## Missing-wedge elongation in single-axis elemental tomography

A copper interconnect is mapped by its characteristic X-ray signal while the specimen is tilted about one axis, from $-a$ to $+a$ with $0<a\le\pi/2$ in radians. For $a<\pi/2$ the reconstructed image of a point is elongated along the direction that the beam has at zero tilt. The ratio of its widths close to the peak is

$$
e=\sqrt{\frac{a+\sin a\cos a}{a-\sin a\cos a}} .
$$

The moments behind this ratio are second moments of the transfer function in reciprocal space. They fix the curvature of the point-spread function at its peak.

### Geometry and definition

The tilt axis is $y$. The axes $x$ and $z$ are fixed in the specimen, and $z$ is the beam direction at zero tilt. Every plane of constant $y$ is reconstructed separately, so the problem is two-dimensional. At tilt $\theta$ the detector coordinate is

$$
s=x\cos\theta+z\sin\theta ,
$$

and the beam runs along $(-\sin\theta,\cos\theta)$ in the $(x,z)$ plane.

Let $f(x,z)$ be the copper concentration. The background-subtracted copper signal is taken as proportional to the line integral of $f$, with the same factor at every tilt and position. With that factor divided out, the projection is

$$
P_\theta(s)=\iint f(x,z)\,\delta(s-x\cos\theta-z\sin\theta)\,dx\,dz .
$$

Let $h(x,z)$ be the reconstruction of a unit point at the origin, with a peak there. For a small fractional depth $\eta$, let $x_\eta$ and $z_\eta$ be the smallest positive distances at which

$$
h(x_\eta,0)=h(0,z_\eta)=(1-\eta)\,h(0,0).
$$

The elongation is defined as

$$
e=\lim_{\eta\to0}\frac{z_\eta}{x_\eta}.
$$

If $h$ is even and has negative second derivatives along both axes at the origin, its expansion gives $\eta\,h(0,0)=\tfrac12|h_{xx}|x_\eta^2$ and $\eta\,h(0,0)=\tfrac12|h_{zz}|z_\eta^2$ to leading order. Hence

$$
e=\sqrt{\frac{h_{xx}(0,0)}{h_{zz}(0,0)}} .
$$

The two routes below find this curvature ratio in different ways.

### First derivation: moments of the transfer function

The Fourier convention is

$$
F(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^2r,\qquad
f(\mathbf r)=\frac1{(2\pi)^2}\int F(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}\,d^2k .
$$

**Sampled region.** Transforming a projection along $s$ and using the delta function gives

$$
\int P_\theta(s)e^{-iks}\,ds=\iint f(x,z)\,e^{-ik(x\cos\theta+z\sin\theta)}\,dx\,dz
=F(k\cos\theta,k\sin\theta).
$$

One projection therefore supplies $F$ on one line through the origin, at angle $\theta$ to the $k_x$ axis. As $\theta$ runs from $-a$ to $a$ and $k$ takes both signs, these lines fill a double wedge $D$ centred on the $k_x$ axis. The complementary double wedge, centred on the $k_z$ axis, is missing.

**Transfer function.** The reconstruction sets $F$ to zero in the missing wedge and multiplies it by a radial function $w(q)\ge0$ in $D$, where $q=|\mathbf k|$. Thus

$$
H(\mathbf k)=\begin{cases}w(q),&\mathbf k\in D,\\0,&\mathbf k\notin D.\end{cases}
$$

The integrals of $q\,w$ and $q^3w$ over $q$ from zero to infinity are assumed finite and positive. A unit point at the origin has $F=1$. Since $H(-\mathbf k)=H(\mathbf k)$, its reconstruction is

$$
h(\mathbf r)=\frac1{(2\pi)^2}\int H(\mathbf k)\cos(\mathbf k\cdot\mathbf r)\,d^2k .
$$

Because $H\ge0$ and the cosine does not exceed 1, $h(\mathbf r)\le h(0)$. The origin is a maximum.

**Curvatures.** Two differentiations at the origin give

$$
-h_{xx}(0)=\frac1{(2\pi)^2}\int k_x^2H\,d^2k,\qquad
-h_{zz}(0)=\frac1{(2\pi)^2}\int k_z^2H\,d^2k .
$$

Write $k_x=q\cos\varphi$, $k_z=q\sin\varphi$ and $d^2k=q\,dq\,d\varphi$. The two halves of $D$ contribute equally, so

$$
-h_{xx}(0)=\frac{2}{(2\pi)^2}\left[\int_0^\infty q^3w(q)\,dq\right]A_x,\qquad
-h_{zz}(0)=\frac{2}{(2\pi)^2}\left[\int_0^\infty q^3w(q)\,dq\right]A_z .
$$

The angular factors are

$$
A_x=\int_{-a}^{a}\cos^2\varphi\,d\varphi=a+\sin a\cos a,\qquad
A_z=\int_{-a}^{a}\sin^2\varphi\,d\varphi=a-\sin a\cos a .
$$

The mixed derivative contains $\int_{-a}^{a}\sin\varphi\cos\varphi\,d\varphi=0$, so $x$ and $z$ are the principal axes of the peak. The radial integral cancels from the curvature ratio, and

$$
e=\sqrt{\frac{A_x}{A_z}}=\sqrt{\frac{a+\sin a\cos a}{a-\sin a\cos a}} .
$$

**Why the moments belong to reciprocal space.** Let $a<\pi/2$, and let $w$ be continuous at zero with $w(0)>0$. Then $H$ tends to $w(0)$ when the origin is approached inside $D$, and to zero when it is approached inside the missing wedge. Suppose that $r^2|h|$ were integrable over the plane. Since $h$ is bounded, $|h|$ would be integrable too, and its Fourier transform would be continuous. This contradicts the two different limits. The width therefore cannot be defined by an absolutely convergent second moment of $h$ in real space, whereas the curvature at the peak is finite.

### Second derivation: adding back-projected profiles

This route stays in real space and starts from a finite number $N\ge3$ of tilts. They are equally spaced and include both end tilts:

$$
\theta_j=-a+j\delta,\qquad j=0,1,\dots,N-1,\qquad \delta=\frac{2a}{N-1}.
$$

**One profile per tilt.** A point at the origin projects to $s=0$ at every tilt. Detector blur and the one-dimensional filter turn it into a profile $g(s)$, assumed to be the same at all tilts. The profile is even, has $g(0)>0$, and is twice differentiable at its peak with $g''(0)=-\gamma<0$. Back-projection spreads each profile along its beam direction and adds the results:

$$
h_N(x,z)=\sum_{j=0}^{N-1}g(x\cos\theta_j+z\sin\theta_j).
$$

**Shape of the peak.** Near the origin $g(s)=g(0)-\tfrac12\gamma s^2+o(s^2)$, hence

$$
h_N(x,z)=N g(0)-\frac{\gamma}{2}\sum_{j=0}^{N-1}(x\cos\theta_j+z\sin\theta_j)^2+o(x^2+z^2).
$$

The cross term is proportional to $\sum_j\sin2\theta_j$. It vanishes because the tilts occur in pairs $\pm\theta$, with a possible unpaired tilt at zero. The sum of squares becomes $S_xx^2+S_zz^2$ with

$$
S_x=\sum_j\cos^2\theta_j=\frac{N+C_N}{2},\qquad
S_z=\sum_j\sin^2\theta_j=\frac{N-C_N}{2},\qquad
C_N=\sum_j\cos2\theta_j .
$$

Both $S_x$ and $S_z$ are positive. The contours close to the peak are ellipses $S_xx^2+S_zz^2=\text{constant}$, whose axis ratio is $e_N=\sqrt{S_x/S_z}$.

**The sum.** Multiply each term of $C_N$ by $2\sin\delta$:

$$
2\sin\delta\cos2\theta_j=\sin(2\theta_j+\delta)-\sin(2\theta_j-\delta).
$$

Since $2\theta_{j+1}-\delta=2\theta_j+\delta$, neighbouring terms cancel in the sum. The two ends remain:

$$
2\sin\delta\;C_N=\sin(2a+\delta)-\sin(-2a-\delta)=2\sin(2a+\delta).
$$

With $2a+\delta=N\delta$ this gives $C_N=\sin(N\delta)/\sin\delta$, and therefore

$$
e_N=\sqrt{\frac{N\sin\delta+\sin N\delta}{N\sin\delta-\sin N\delta}} .
$$

**Dense tilts.** Let $N\to\infty$ at fixed $a$. Then $\delta\to0$ and $N\delta=2a+\delta\to2a$, so $N\sin\delta\to2a$ and $\sin N\delta\to\sin2a$. The limit is

$$
e=\sqrt{\frac{2a+\sin2a}{2a-\sin2a}}
=\sqrt{\frac{a+\sin a\cos a}{a-\sin a\cos a}} ,
$$

in agreement with the first derivation.

### What each route assumes

Both routes assume a signal linear in the copper concentration, aligned projections, a symmetric tilt range and equal weight for equal intervals of tilt. They differ in the following premises.

| | Transfer-function route | Back-projection route |
|---|---|---|
| Tilts | continuous range from the start | finite equally spaced set, then $N\to\infty$ |
| Missing data | $F$ set to zero in the missing wedge | no profile added for a missing tilt |
| Filter | radial $w(q)\ge0$ with finite, positive integrals of $qw$ and $q^3w$ | common even profile with $g(0)>0$ and $g''(0)<0$ |
| Peak | global maximum, from $H\ge0$ | local maximum, from the curvature of $g$ |

The second route also shows what unequal weights do. Let the profile at tilt $\theta$ carry an even, continuous weight $u(\theta)\ge0$ that is not identically zero. Each term of $S_x$ and $S_z$ is then multiplied by $u(\theta_j)$, and the dense limit is

$$
e_u^2=\frac{\int_{-a}^{a}u(\theta)\cos^2\theta\,d\theta}{\int_{-a}^{a}u(\theta)\sin^2\theta\,d\theta}.
$$

For the model weight $u=\cos\theta$ the integrals are $2\sin a-\tfrac23\sin^3a$ and $\tfrac23\sin^3a$, so

$$
e_{\cos}=\sqrt{\frac{3}{\sin^2a}-1}.
$$

This equals $\sqrt2$ at $a=\pi/2$. A complete tilt range thus gives equal widths under equal weighting, but not under this cosine weighting.

### Dependence on the maximum tilt

With $u=2a$ now denoting an angle and $\sigma=\sin u/u$, the equal-weight result reads

$$
e^2=\frac{1+\sigma}{1-\sigma}.
$$

The derivative of $\sigma$ is $(u\cos u-\sin u)/u^2$. Its numerator is zero at $u=0$ and has derivative $-u\sin u$, which is negative for $0<u<\pi$. Hence $\sigma$ falls throughout the range, and $e$ falls with it. At $a=\pi/2$, $\sigma=0$ and $e=1$. At every smaller positive $a$, $\sigma>0$ and $e>1$.

Two limits follow from Taylor expansion. For small $a$, the numerator of $e^2$ tends to $2a$ and the denominator to $2a^3/3$, so $e\to\sqrt3/a$. Near the complete range, put $a=\pi/2-\beta$. Then

$$
e^2-1=\frac{2\sin2\beta}{\pi-2\beta-\sin2\beta}=\frac{4\beta}{\pi}+O(\beta^2),
\qquad e=1+\frac{2\beta}{\pi}+O(\beta^2).
$$

The elongation is linear in the missing half-angle $\beta$ to leading order.

How well do these two limits describe the elongation at intermediate tilt ranges? The plot compares them with the full result for dense tilts and equal weights: $\sqrt3/a$ lies above the full curve and $1+2\beta/\pi$ lies below it, meeting it at the complete range. At a maximum tilt of 60° they give 1.65 and 1.33, against the full value of 1.55.

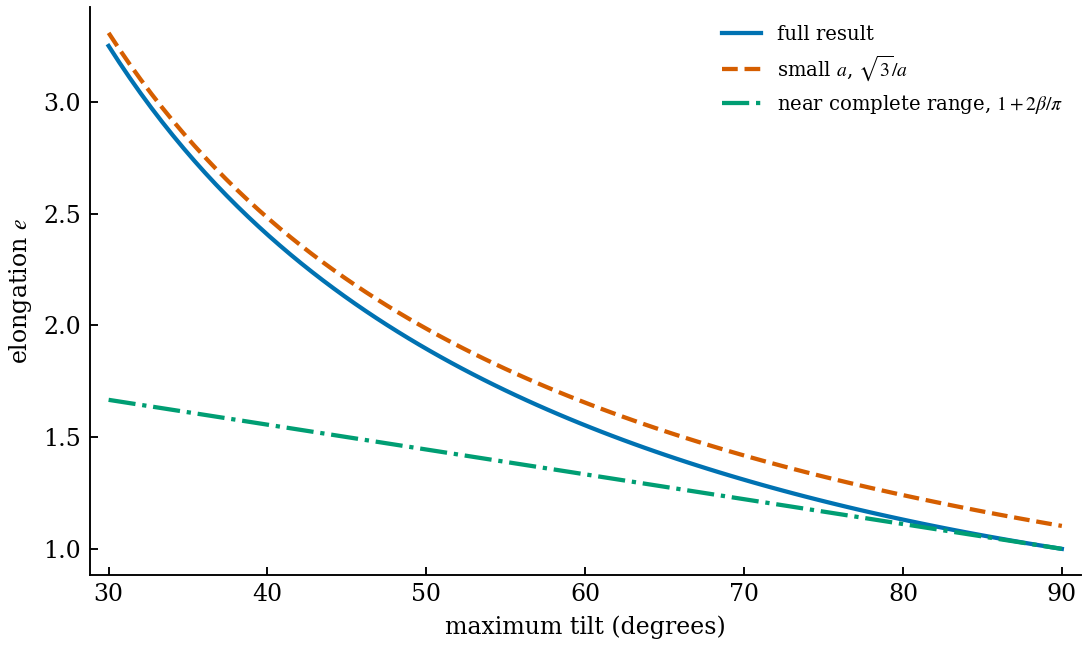

| Maximum tilt (degrees) | $e$, equal weights | $e_{\cos}$, cosine weights |
|---|---|---|
| 50 | 1.89 | 2.03 |
| 60 | 1.55 | 1.73 |
| 70 | 1.31 | 1.55 |
| 80 | 1.13 | 1.45 |
| 90 | 1 | 1.41 |

### The copper interconnect tomogram

For a maximum tilt of 70°, $a$ = 1.222 rad and the equal-weight elongation is $e$ = 1.309. Close to its peak, the image of a copper point is 30.9 % wider along $z$ than along $x$. The ratio contains the tilt range and no material property of copper.

Now take a series of 71 tilts over this range, with a step of 2.0°. Adding all profiles with equal weight gives $e_N$ = 1.289. This is below the dense limit because each end tilt counts fully, although half of its angular interval lies outside the range. Giving the two end tilts half weight subtracts $\cos2a$ from $C_N$ and 1 from the total weight $N$. Since $C_N-\cos2a=\sin2a\cot\delta$, the ratio becomes

$$
e_N'=\sqrt{\frac{N-1+\sin2a\cot\delta}{N-1-\sin2a\cot\delta}} .
$$

Its value is 1.309, closer to the dense limit than $e_N$.

### Contours below the peak

The definition of $e$ uses the limit $\eta\to0$. At finite depth the radial filter enters. Take the model filter $w=1$ for $q<q_m$ and $w=0$ beyond. Expanding the cosine in $h$ to fourth order gives, along $x$,

$$
\frac{h(x,0)}{h(0,0)}=1-\frac{A_x}{8a}(q_mx)^2+\frac{B_x}{144a}(q_mx)^4+O(x^6).
$$

Along $z$ the same expansion holds with $A_z$ and $B_z$. The fourth-order angular factors are

$$
B_x=\int_{-a}^{a}\cos^4\varphi\,d\varphi=\frac{3a}{4}+\frac{\sin2a}{2}+\frac{\sin4a}{16},
$$

$$
B_z=\int_{-a}^{a}\sin^4\varphi\,d\varphi=\frac{3a}{4}-\frac{\sin2a}{2}+\frac{\sin4a}{16}.
$$

Setting the height to $1-\eta$ and solving for the squared distance order by order yields

$$
(q_mx_\eta)^2=\frac{8a\eta}{A_x}\left[1+\frac{4aB_x}{9A_x^2}\,\eta+O(\eta^2)\right],
$$

and likewise for $z_\eta$. The square root of the ratio is

$$
\frac{z_\eta}{x_\eta}=e\left[1+\frac{2a}{9}\left(\frac{B_z}{A_z^2}-\frac{B_x}{A_x^2}\right)\eta+O(\eta^2)\right].
$$

At 70° the coefficient of $\eta$ in the bracket is 0.0445. It is positive, so the contours become more elongated as one first moves down from the peak.

For a length scale, assume a shortest transmitted period $2\pi/q_m$ of 4 nm. At depth $\eta=1/10$ the displayed terms give full contour widths of 1.03 nm along $x$ and 1.35 nm along $z$, with a ratio of 1.315. Direct integration of $h$ at the two contour points returns fractional depths of 0.09989 and 0.09981. The widths belong to the assumed filter, whereas the limiting ratio $e$ holds for every radial filter that meets the premises of the first derivation.